# Pairing instability of a regular wet fin array

## Problem

An infinite row of identical silicon fins stands on a rigid base. Each fin has height $H$ and thickness $w$, and neighbouring fins are separated by a gap $d$. All gaps are filled with the same liquid up to the fin tips. The liquid has surface tension $\gamma$ and meets the side walls at contact angle $\theta$, measured through the liquid.

1. Show that the upright array is in equilibrium.
2. Find the height above which a small alternating lean grows, if the pressure in each gap is fixed by the opening of that gap at the tips.
3. Find how this height changes when the slope of the walls at the meniscus is kept.
4. Evaluate both heights for hydrophobized fins with $\theta$ = 80°.

## Premises and conventions

- The height coordinate $x$ runs from the clamped base, $x=0$, to the free tip, $x=H$. The deflection $u_i(x,t)$ of fin $i$ is positive towards fin $i+1$. Gap $i$ lies between fins $i$ and $i+1$.
- The fins are long, and nothing varies along their length. They bend as thin elastic plates without shear deformation. The bending stiffness per unit length is $D=E'w^3/12$, where $E'$ is the ratio of stress to strain along the height when the strain along the fin length and the stress across the thickness both vanish.
- Deflections are small, and equations are kept to first order in them.
- The liquid pressure is uniform within each gap, so gravity and pressure drops due to flow are left out. The menisci stay at the tips, and liquid can enter or leave a gap to keep them there.
- The lateral load on a fin is the pressure difference between its two sides. Forces directed along the fin axis are left out.
- Each fin has mass $\mu$ per unit wall area and feels a drag $-\zeta\,\partial u_i/\partial t$ per unit wall area, with $\mu\ge0$, $\zeta\ge0$ and at least one of them positive.
- **Opening rule** (Parts 1 to 4): the pressure in gap $i$ lies below the gas pressure by
$$\Pi_i=\frac{2\gamma\cos\theta}{s_i},\qquad s_i=d+u_{i+1}(H,t)-u_i(H,t).$$
This is the Laplace pressure of a cylindrical meniscus between vertical walls a distance $s_i$ apart. Part 5 replaces it by the rule for sloping walls.

## Part 1. Equilibrium and net load

The liquid in gap $i-1$ pushes fin $i$ in the positive direction, and the liquid in gap $i$ pushes it in the negative direction. The net load per unit wall area is therefore
$$q_i=p_{i-1}-p_i=\Pi_i-\Pi_{i-1}.$$
In the upright array every opening equals $d$. All the $\Pi_i$ are then equal, and $q_i=0$ for every fin. The upright array is in equilibrium for any $H$.

Now let the tips move by small amounts $U_i=u_i(H,t)$. To first order,
$$\Pi_i=\frac{2\gamma\cos\theta}{d}\left(1-\frac{U_{i+1}-U_i}{d}\right).$$
Subtracting the same expression for gap $i-1$ gives
$$q_i=\frac{2\gamma\cos\theta}{d^2}\,\bigl(2U_i-U_{i-1}-U_{i+1}\bigr).$$
The equal pressures have cancelled, but their changes have not. For $\cos\theta>0$, a fin that moves alone is pulled further in the direction of its motion, because the gap ahead of it narrows and its suction rises.

## Part 2. Which pattern is loaded most strongly

The equations are the same for every fin, so the patterns $U_i=U e^{\mathrm{i}ki}$ separate, where the upright $\mathrm{i}$ is the imaginary unit and $-\pi<k\le\pi$. For such a pattern
$$2U_i-U_{i-1}-U_{i+1}=(2-2\cos k)\,U_i=4\sin^2(k/2)\,U_i .$$
Hence
$$q_i=\kappa_k U_i,\qquad \kappa_k=\frac{8\gamma\cos\theta}{d^2}\sin^2\frac k2 .$$
For $\cos\theta>0$ the coefficient is largest at $k=\pi$, where $U_i=(-1)^iU$. This is the alternating lean: the gaps narrow and widen in turn, and the fins approach each other in pairs. At $k=0$ all fins lean together, no opening changes, and the load vanishes.

The alternating case can be checked directly. A fin displaced by $U$ has the opening $d-2U$ ahead and $d+2U$ behind, so
$$q=2\gamma\cos\theta\left(\frac1{d-2U}-\frac1{d+2U}\right)=\frac{8\gamma\cos\theta\,U}{d^2-4U^2},$$
whose first-order part is $8\gamma\cos\theta\,U/d^2$.

## Part 3. Response of one fin to a growing uniform load

The equation of motion of a fin is
$$\mu\frac{\partial^2u_i}{\partial t^2}+\zeta\frac{\partial u_i}{\partial t}+D\frac{\partial^4u_i}{\partial x^4}=q_i .$$
Look for a displacement $f(\xi)e^{st}$ with $\xi=x/H$ and real $s>0$, driven by a load $q\,e^{st}$. Define $a>0$ by
$$4a^4=\frac{(\mu s^2+\zeta s)H^4}{D}.$$
Then
$$f''''+4a^4f=\frac{qH^4}{D},\qquad f(0)=f'(0)=0,\quad f''(1)=f'''(1)=0 .$$
The last two conditions state that the tip carries neither moment nor shear force.

**Solution.** Write
$$f=\frac{qH^4}{D}\,\frac{1-g}{4a^4}.$$
The function $g$ obeys $g''''+4a^4g=0$, with $g(0)=1$, $g'(0)=0$ and $g''(1)=g'''(1)=0$. Introduce
$$A(t)=\cosh t\cos t,\quad B(t)=\tfrac12(\cosh t\sin t+\sinh t\cos t),\quad K(t)=\cosh t\sin t-\sinh t\cos t,$$
where $t$ now denotes the argument of these functions. Differentiation gives $B'=A$, $A'=-K$, $K'=2\sinh t\sin t$ and $A'''=-4B$. It follows that $A''''=-4A$ and $B''''=-4B$. The second and third derivatives of both $A$ and $B$ vanish at $t=0$. The form
$$g(\xi)=P\,A\bigl(a(1-\xi)\bigr)+Q\,B\bigl(a(1-\xi)\bigr)$$
therefore satisfies the differential equation and both tip conditions. The clamped end requires
$$P A(a)+Q B(a)=1,\qquad -P K(a)+Q A(a)=0 .$$
The determinant of this pair is
$$A^2+KB=\cosh^2a\cos^2a+\tfrac12(\cosh^2a\sin^2a-\sinh^2a\cos^2a)=\tfrac12(\cosh^2a+\cos^2a),$$
which is positive. Thus
$$P=\frac{2\cosh a\cos a}{\cosh^2a+\cos^2a},\qquad Q=\frac{2K(a)}{\cosh^2a+\cos^2a}.$$

**Tip deflection.** At the tip $g(1)=P$, so $f(1)=(qH^4/D)\,G(a)$ with
$$G(a)=\frac{1-P}{4a^4}=\frac{(\cosh a-\cos a)^2}{4a^4(\cosh^2a+\cos^2a)} .$$

**Tip slope.** Since $g'(1)=-aQ$, we have $f'(1)=(qH^4/D)\,S(a)$ with
$$S(a)=\frac{aQ}{4a^4}=\frac{\cosh a\sin a-\sinh a\cos a}{2a^3(\cosh^2a+\cos^2a)} .$$

**Static limit.** For $a\to0$ the numerators behave as $(a^2)^2$ and $2a^3/3$, and $\cosh^2a+\cos^2a\to2$. Hence $G\to1/8$ and $S\to1/6$. These agree with direct integration of the static curvature $f''=(qH^4/D)(1-\xi)^2/2$:
$$\int_0^1\frac{(1-\xi)^3}{2}\,d\xi=\frac18,\qquad \int_0^1\frac{(1-\xi)^2}{2}\,d\xi=\frac16 .$$

**Bounds.** From $(y-z)^2\le2(y^2+z^2)$ follows $G\le1/(2a^4)$, so $G\to0$ as $a\to\infty$. Also $|K(a)|\le2\cosh a$, so $|S|\le1/(a^3\cosh a)$ and $S\to0$.

Finally, $G(a)<1/8$ for every $a>0$. To show this, use
$$\cosh a-\cos a=\int_0^a(a-t)(\cosh t+\cos t)\,dt .$$
The sum $\cosh t+\cos t$ increases for $t>0$, because its derivative $\sinh t-\sin t$ is positive. Replacing it by its value at $t=a$ gives
$$0<\cosh a-\cos a<\tfrac12a^2(\cosh a+\cos a).$$
Squaring, and using $(y+z)^2\le2(y^2+z^2)$,
$$(\cosh a-\cos a)^2<\tfrac12a^4(\cosh^2a+\cos^2a),$$
which is the stated bound.

## Part 4. Growth criterion under the opening rule

The load is now produced by the deflection itself, $q=\kappa_kf(1)$. Inserting this in the tip response gives
$$f(1)=\frac{\kappa_kH^4}{D}\,G(a)\,f(1).$$
If $f(1)=0$, the load vanishes, and the solution of Part 3 gives $f=0$ everywhere. A growing mode therefore has $f(1)\neq0$ and requires
$$\frac{\kappa_kH^4}{D}\,G(a)=1 .$$
With $D=E'w^3/12$ this becomes
$$8G(a)\,\Lambda\,\sin^2\frac k2=1,\qquad \Lambda=\frac{12\,\gamma\cos\theta\,H^4}{E'w^3d^2}.$$

Take the alternating mode, $k=\pi$. The continuous function $8G$ starts from 1 at $a\to0$, stays below 1 for $a>0$ and tends to 0.

- If $\Lambda>1$, the value $1/\Lambda$ lies between 0 and 1, so a root $a>0$ exists. The equation $\mu s^2+\zeta s=4a^4D/H^4$ then has a positive solution $s$, because its left side rises continuously from 0 without bound. The alternating lean grows as $e^{st}$.
- If $0<\Lambda\le1$, there is no root $a>0$, and hence no mode with a real positive growth rate.

For $\cos\theta>0$ the result is

$$\boxed{\,H^4>\frac{E'w^3d^2}{12\,\gamma\cos\theta}\,}$$

For any other pattern $\Lambda$ is replaced by $\Lambda\sin^2(k/2)$, which is smaller. As $H$ increases, the alternating pattern is therefore the first to acquire a real positive growth rate. The threshold contains neither $\mu$ nor $\zeta$; these enter the growth rate.

## Part 5. Slope of the walls at the meniscus

Let a fin lean by the small angle $\varphi=f'(1)/H$ at its tip, in the alternating pattern. The walls of the narrowing gap then lean towards each other, each by $\varphi$. The meniscus keeps the angle $\theta$ to the wall, so it makes the angle $\theta-\varphi$ with the vertical. A circular arc of radius $r$ that spans the opening $s$ satisfies $s/2=r\cos(\theta-\varphi)$, and the suction $\gamma/r$ is
$$\Pi=\frac{2\gamma\cos(\theta-\varphi)}{s}.$$
In the widening gap $\varphi$ changes sign. With tip deflection $U$ the net load is
$$q=\frac{2\gamma\cos(\theta-\varphi)}{d-2U}-\frac{2\gamma\cos(\theta+\varphi)}{d+2U}
=\frac{8\gamma\cos\theta}{d^2}U+\frac{4\gamma\sin\theta}{d}\varphi$$
to first order. Insert $U=(qH^4/D)G$ and $\varphi=(qH^3/D)S$. A growing mode requires
$$\frac{8\gamma\cos\theta\,H^4}{Dd^2}\,G(a)+\frac{4\gamma\sin\theta\,H^3}{Dd}\,S(a)=1 .$$
The left side is continuous and tends to 0 for $a\to\infty$. If its limit at $a\to0$ exceeds 1, a root exists and the lean grows. With $G\to1/8$, $S\to1/6$ and $\cos\theta>0$, this condition reads
$$\Lambda\left(1+\frac{2d}{3H}\tan\theta\right)>1 .$$

Let $H_c$ be the threshold of Part 4, and let $H_s=hH_c$ be the height at which the new condition becomes an equality. Since $\Lambda=h^4$ there,
$$h^4+\beta h^3=1,\qquad \beta=\frac{2d\tan\theta}{3H_c}.$$
For $0<\theta<\pi/2$, the left side increases with $h$ and exceeds 1 at $h=1$, so there is one positive root and it satisfies $h<1$. The slope then lowers the threshold.

At $\theta=\pi/2$ the opening rule gives no load, whereas the slope term remains. Growth then occurs for $H^3>E'w^3d/(8\gamma)$.

## Part 6. Numerical illustration

**Data.** The fins run along $[110]$ on a (001) surface, with $w$ = 8 nm, $d$ = 20 nm, $H$ = 130 nm and $\theta$ = 80°. The liquid is a model rinse with an assumed surface tension of 0.07 N/m. The hydrophobic layer is given no thickness or stiffness of its own. The elastic constants of silicon are compiled values (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

**Modulus.** Let $\varepsilon_z$ be the strain along the height $[001]$ and $\varepsilon_n$ the strain across the thickness, along $[\bar110]$. The strain along $[110]$ is zero. In the cubic axes this means $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_n/2$ and $\varepsilon_{xy}=-\varepsilon_n/2$. Hooke's law gives
$$\sigma_n=\tfrac12(C_{11}+C_{12}+2C_{44})\,\varepsilon_n+C_{12}\varepsilon_z,\qquad \sigma_z=C_{11}\varepsilon_z+C_{12}\varepsilon_n .$$
Setting $\sigma_n=0$ and eliminating $\varepsilon_n$,
$$E'=\frac{\sigma_z}{\varepsilon_z}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}+2C_{44}},$$
which is 145 GPa.

**Thresholds.**

| Quantity | Value |
|---|---|
| $H_c$, opening rule | 119 nm |
| $\beta$ | 0.633 |
| $H_s$, wall slope kept | 104 nm |
| Threshold for $\theta=0$ | 77.1 nm |

At $\theta=0$ the slope term vanishes, so both rules give the same threshold. Under either rule the hydrophobized array has the higher threshold.

The contact angle $\theta$ is varied in the plot of both threshold heights, with $w$ = 8 nm, $d$ = 20 nm, $\gamma$ = 0.07 N/m and $E'$ held fixed. The two curves start together at $\theta=0$ and separate as the angle grows, because the opening rule lets the threshold climb steeply towards 90° while the slope term holds it back. At the given angle both curves lie below the height of the given fins.

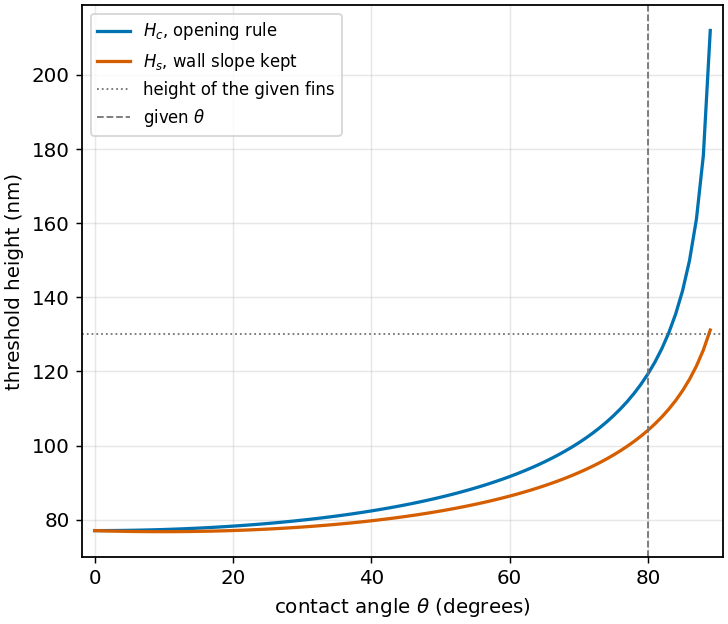

**The given fins.** Their height gives $\Lambda$ = 1.41, which exceeds 1. Under the opening rule the growth condition $8G(a)=1/\Lambda$ has the root $a$ = 1.05. With the wall slope kept, the quantity to compare with 1 is $\Lambda[1+2d\tan\theta/(3H)]$ = 2.23. Under both rules the upright model array is unstable, and neighbouring fins begin to lean together in pairs.